# Is the exposure delay in a wafer gap really independent of the gap width?

## Question

I expose a stack of 200 mm wafers to AsH₃ diluted in hydrogen, at 1 mbar (100 Pa) and 700 K. Neighbouring wafers face each other across a gap of 5 mm, which at first holds hydrogen and no AsH₃. At $t=0$ the AsH₃ concentration at the rim steps to $c_\mathrm{edge}$, and the gas diffuses inward without being consumed. The exposure lost at radius $r$, expressed as a time, is supposed to be

$$\tau(r)=\int_0^\infty\left(1-\frac{c}{c_\mathrm{edge}}\right)dt=\frac{R^2-r^2}{4D_g},$$

where $R$ is the wafer radius and $D_g$ the diffusion coefficient of AsH₃ in hydrogen. The centre then lags by $R^2/4D_g$, however closely I pack the wafers. Which assumption removes the gap width? What is the first correction when it is dropped, and how large is that correction for my stack?

## Answer

The gap width drops out because Fick's law, with the bulk coefficient $D_g$, is applied at every height in the gap, right up to the wafer faces. But a face that returns every molecule can still return it with its radial velocity erased, and this reduces the radial flux next to the face.

In the kinetic model set up below, a fraction $\sigma$ of the wall hits erase the radial velocity. The delay at the centre, averaged over the height of the gap, becomes

$$\frac{R^2}{4D_g}+\frac{\sigma R^2}{\pi v_\mathrm{m}h}+\dots,$$

where $h$ is the gap width and $v_\mathrm{m}$ the mean thermal speed of AsH₃. With the assumed model values $D_g$ = 0.25 m²/s and $\sigma$ = 1, the two terms for your stack are 10 ms and 1.46 ms.

### 1. Where the assumption enters

The formula you quote rests on four premises.

1. The gap is the region $r<R$, $0<z<h$, with $h\ll R$. It is filled with hydrogen at rest, at uniform temperature $T$ and pressure $p$. The AsH₃ is a trace that leaves the hydrogen undisturbed, and it is absent from the gap at $t=0$.
2. AsH₃ does not react in the gas, and the faces neither consume nor store it.
3. For $t>0$ the concentration at $r=R$ is $c_\mathrm{edge}$.
4. The flux is $\mathbf j=-D_g\nabla c$, with the same constant $D_g$ at all heights.

Under these premises the deficit $1-c/c_\mathrm{edge}$ obeys the diffusion equation. It starts at 1 and decays to 0, so the integral of its time derivative is $-1$. Integrating the diffusion equation over all time therefore gives

$$D_g\nabla^2\tau=-1,$$

with $\tau=0$ at the rim and $\partial_z\tau=0$ on both faces. The solution that is regular on the axis does not depend on $z$. I call it $\tau_0$:

$$\tau_0(r)=\frac{R^2-r^2}{4D_g}.\tag{1}$$

To see how $h$ disappears, integrate the equation for $\tau$ over a cylinder of radius $r$ and height $h$:

$$\pi r^2h=-2\pi r\,h\,D_g\,\frac{d\tau_0}{dr}.\tag{2}$$

Multiplied by $c_\mathrm{edge}$, the left side is the number of molecules needed to fill the cylinder, and the right side is the number that enter through its curved surface. Premise 2 makes the first proportional to $h$. Premise 4 makes the second proportional to $h$, because each layer of the gap conducts equally well. The two factors cancel.

I keep premises 1 to 3 and drop premise 4.

### 2. A model to replace Fick's law

Describe the AsH₃ molecules, of mass $m$, by a distribution $f(\mathbf x,\mathbf v,t)$ with $c=\int f\,d^3v$. Let $M(\mathbf v)$ be the normalised Maxwellian at temperature $T$. Each velocity component has variance $u^2$, and

$$u=\sqrt{k_BT/m},\qquad v_\mathrm{m}=\sqrt{8/\pi}\;u.$$

Angle brackets denote an average over $M$, and an overbar denotes an average over the height of the gap.

The hydrogen is modelled as a bath that redraws the velocity of an AsH₃ molecule from $M$ at a rate $\nu$, taken to be independent of velocity. This is the relaxation-time, or BGK, equation:

$$\partial_tf+\mathbf v\cdot\nabla f=\nu\,(cM-f).\tag{3}$$

In an unbounded gas with a steady, uniform gradient, (3) is solved by $f=M\,(c-\mathbf v\cdot\nabla c/\nu)$. This distribution carries the flux $-(u^2/\nu)\nabla c$, so

$$D_g=\frac{u^2}{\nu}.\tag{4}$$

I use (4) to fix $\nu$ from $D_g$. Thus $\nu$ is the rate at which a molecule loses the memory of its velocity, and the model reproduces the bulk diffusion by construction.

On the faces I take Maxwell's boundary condition. A fraction $\sigma$ of the arriving molecules is re-emitted at once with the equilibrium distribution at $T$, and the rest are reflected specularly. Both processes conserve molecules, so premise 2 still holds.

The final state is $f=c_\mathrm{edge}M$. Define a delay for each velocity,

$$\Theta(\mathbf x,\mathbf v)=\int_0^\infty\left(1-\frac{f}{c_\mathrm{edge}M}\right)dt,\qquad \tau=\langle\Theta\rangle .$$

The integrand again falls from 1 to 0, so integrating (3) over time gives

$$\mathbf v\cdot\nabla\Theta=1+\nu\,(\langle\Theta\rangle-\Theta).\tag{5}$$

At a face, $\Theta$ for a departing velocity equals $1-\sigma$ times its value for the mirror-image arriving velocity, plus $\sigma$ times its flux-weighted mean over all arriving velocities.

### 3. Solving for the delay

Let $\mathbf r$ and $\mathbf v_\parallel$ be the position and velocity parallel to the wafers, with $\mathbf r$ measured from the axis. Try

$$\Theta=A-Br^2+\frac{2B}{\nu}\,(\mathbf r\cdot\mathbf v_\parallel)\,g(z,v_z)+\chi(z,\mathbf v),\tag{6}$$

where $A$ and $B$ are constants and $\chi$ does not depend on the direction of $\mathbf v_\parallel$. The third term is odd in $\mathbf v_\parallel$ and contributes nothing to $\langle\Theta\rangle$. Inserting (6) into (5) and separating the terms proportional to $\mathbf r\cdot\mathbf v_\parallel$ from the rest gives two equations:

$$\frac{v_z}{\nu}\,\partial_zg+g=1,\tag{7}$$

$$v_z\,\partial_z\chi-\nu\,(\langle\chi\rangle-\chi)=1-\frac{2B}{\nu}\,v_\parallel^2\,g.\tag{8}$$

The time-integrated flux parallel to the wafers is $-c_\mathrm{edge}\langle\mathbf v_\parallel\Theta\rangle$. By (6) its radial component is $c_\mathrm{edge}D_g\langle g\rangle\,\partial_r\tau$. So $\langle g\rangle$ is the factor by which the radial flux at height $z$ differs from Fick's law, and premise 4 corresponds to $g=1$.

**The profile across the gap.** The flux-weighted mean of a term odd in $\mathbf v_\parallel$ is zero, so the diffuse re-emission contributes nothing to $g$. For molecules moving upward with $v_z=w>0$, the lower face imposes $g(0,w)=(1-\sigma)\,g(0,-w)$. Symmetry about the mid-plane gives $g(z,-w)=g(h-z,w)$. The solution of (7) with these conditions is

$$g(z,w)=1-\frac{\sigma\,e^{-\nu z/w}}{1-(1-\sigma)E},\qquad E=e^{-\nu h/w}.\tag{9}$$

A molecule leaving a face thus regains its share of the radial flux over a distance $w/\nu$.

**The curvature of the parabola.** Equation (8) is a one-dimensional transport problem between walls that conserve molecules. Average it over velocity and height. The relaxation term averages to zero, and the streaming term gives the net flux through the faces, which is also zero. The right side must therefore average to zero, and by the Fredholm alternative this is the condition for $\chi$ to exist. With $\langle v_\parallel^2\rangle=2u^2$ and (4), it reads

$$1=4BD_gF,\qquad F=\overline{\langle g\rangle}.$$

**The rim.** I carry premise 3 over in the following form: the solution (6) is used out to $r=R$, and its gap-averaged delay vanishes there, so the rim adds no resistance of its own. Since $\chi$ does not depend on $r$, its average is absorbed into $A$, and

$$\bar\tau(r)=\frac{R^2-r^2}{4D_gF}.\tag{10}$$

The delay is still a parabola, with $D_g$ replaced by $D_gF$. By (6), the centre lags behind radius $r$ by $r^2/4D_gF$ at every height, including on the wafer faces. The gap width enters through $F$.

### 4. The first correction

Averaging (9) over $z$ gives

$$\bar g(w)=1-\frac{\sigma w}{\nu h}\left[1-\frac{\sigma E}{1-(1-\sigma)E}\right].\tag{11}$$

The velocity average brings in $\langle|v_z|\rangle=v_\mathrm{m}/2$. Define the mean distance travelled normal to the faces in one relaxation time, and its ratio to the gap:

$$\lambda=\frac{v_\mathrm{m}}{2\nu}=\frac{4D_g}{\pi v_\mathrm{m}},\qquad \varepsilon=\frac{\lambda}{h}.\tag{12}$$

With $s=w/u$ and $\delta=\nu h/u=\sqrt{2/\pi}\,/\varepsilon$, so that $E=e^{-\delta/s}$, the average of (11) is

$$F=1-\sigma\varepsilon\,(1-J),\qquad J=\int_0^\infty s\,e^{-s^2/2}\,\frac{\sigma E}{1-(1-\sigma)E}\,ds.\tag{13}$$

The factor $E$ is the probability of crossing the whole gap without a redraw, so $J$ describes molecules that carry the effect of one face to the other. The fraction in its integrand is less than 1, which gives $0\le J<1$.

For a sharper bound, note that the denominator is at least $\sigma$ and that $E\le n!\,(s/\delta)^n$ for every positive integer $n$. Hence

$$J\le\frac{n!}{\delta^n}\int_0^\infty s^{n+1}e^{-s^2/2}\,ds=\frac{n!\;2^{n/2}\,\Gamma(1+n/2)}{\delta^n}.$$

As $\varepsilon\to0$, $J$ vanishes faster than any power of $\varepsilon$, and $1/F=1+\sigma\varepsilon+O(\varepsilon^2)$. Substituting this and (12) into (10) gives

$$\boxed{\;\bar\tau(r)=\frac{R^2-r^2}{4D_g}+\frac{\sigma\,(R^2-r^2)}{\pi v_\mathrm{m}h}+O(\varepsilon^2\tau_0)\;}\tag{14}$$

The correction lengthens the delay and is inversely proportional to the gap width. For specular faces, $\sigma=0$, equation (13) gives $F=1$ and (1) is recovered at any $h$. For $\sigma\varepsilon<1$, the limits on $J$ bracket the full result:

$$\tau_0\le\bar\tau\le\frac{\tau_0}{1-\sigma\varepsilon}.\tag{15}$$

The second term of (14) does not contain $D_g$, and counting wall hits shows why. Each face receives $c\,v_\mathrm{m}/4$ molecules per unit area and time, and the gap holds $ch$ molecules per unit area. A molecule therefore has its radial velocity erased by one of the two faces at the mean rate $\sigma v_\mathrm{m}/2h$. By (1) and (4), the uncorrected delay at the centre is $\nu R^2/4u^2$, proportional to the rate at which velocity is forgotten. Adding the wall rate to $\nu$ adds

$$\frac{\sigma v_\mathrm{m}}{2h}\,\frac{R^2}{4u^2}=\frac{\sigma R^2}{\pi v_\mathrm{m}h},$$

which is the correction in (14). The wall rate involves the thermal speed and the gap width, and no property of the hydrogen.

### 5. How large it is for your stack

Take $R$ = 100 mm, $h$ = 5 mm, $T$ = 700 K and $m$ = 77.95 amu, with the assumed $D_g$ = 0.25 m²/s at 100 Pa and the assumed $\sigma$ = 1. All the results that follow belong to this model: premises 1 to 3 with the rim condition of section 3, a single relaxation rate, and diffusely re-emitting faces.

The mean speed is 436 m/s. Equation (12) gives $\lambda$ = 0.730 mm and $\varepsilon$ = 0.146. From (9), the radial flux is 0.49 of its Fick value at a face and 0.94 of it in the mid-plane.

The uncorrected delay at the centre is 10 ms. **The first correction adds 1.46 ms, or 14.6 %.**

Evaluating the integral in (13) gives $J$ = 0.026 and $F$ = 0.858, so the full delay (10) is 11.66 ms. The upper bound (15) is 11.71 ms. The first correction accounts for 88 % of the full excess over $\tau_0$.

Compared with Fick's value $\tau_0$, which is the same at every gap width, the full delay (10) at the centre is longer and rises steeply as the gap narrows. The plot shows both against $h$, together with the first-order result (14) and the upper bound (15), for $R$ = 100 mm, $T$ = 700 K, $p$ = 100 Pa and the assumed $D_g$ = 0.25 m²/s and $\sigma$ = 1. At your 5 mm and in wider gaps, (14) and (15) both stay close to the full result; in narrower gaps (14) falls increasingly short of it and the bound lies increasingly above it.

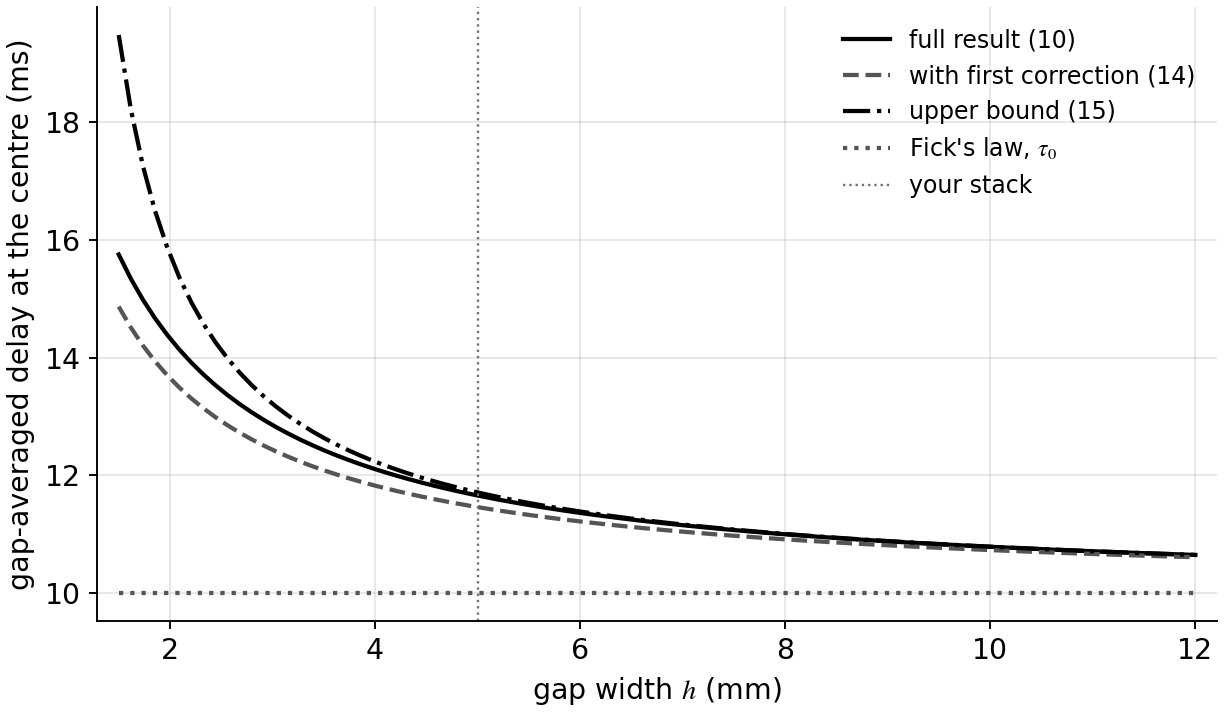

To vary the pressure, take $\nu$ proportional to the hydrogen density, so that $D_g\propto1/p$ at fixed temperature. The table gives the values at the centre for three gaps and three pressures.

| $p$ (Pa) | $h$ (mm) | $\varepsilon$ | $\tau_0$ (ms) | First correction (ms) | Full excess $\bar\tau-\tau_0$ (ms) |
|---|---|---|---|---|---|
| 100 | 2.5 | 0.292 | 10 | 2.92 | 3.45 |
| 100 | 5 | 0.146 | 10 | 1.46 | 1.66 |
| 100 | 10 | 0.0730 | 10 | 0.730 | 0.786 |
| 300 | 5 | 0.0487 | 30 | 1.46 | 1.53 |
| 1000 | 5 | 0.0146 | 100 | 1.46 | 1.48 |

Halving the gap doubles the first correction and leaves $\tau_0$ unchanged. Raising the pressure increases $\tau_0$ in proportion, while the full excess approaches the constant $\sigma R^2/\pi v_\mathrm{m}h$. The relative correction $\sigma\varepsilon$ therefore scales as $1/ph$, and for your gap it falls to 1 % at 1460 Pa.

Once the gap has filled, the gap-averaged exposure accumulated by time $t$ is $c_\mathrm{edge}(t-\bar\tau)$, so the centre falls short of the rim by the fraction $\bar\tau(0)/t$. For an exposure of 10 s at your pressure and spacing, the loss of radial momentum at the faces raises that shortfall from 0.100 % to 0.117 %.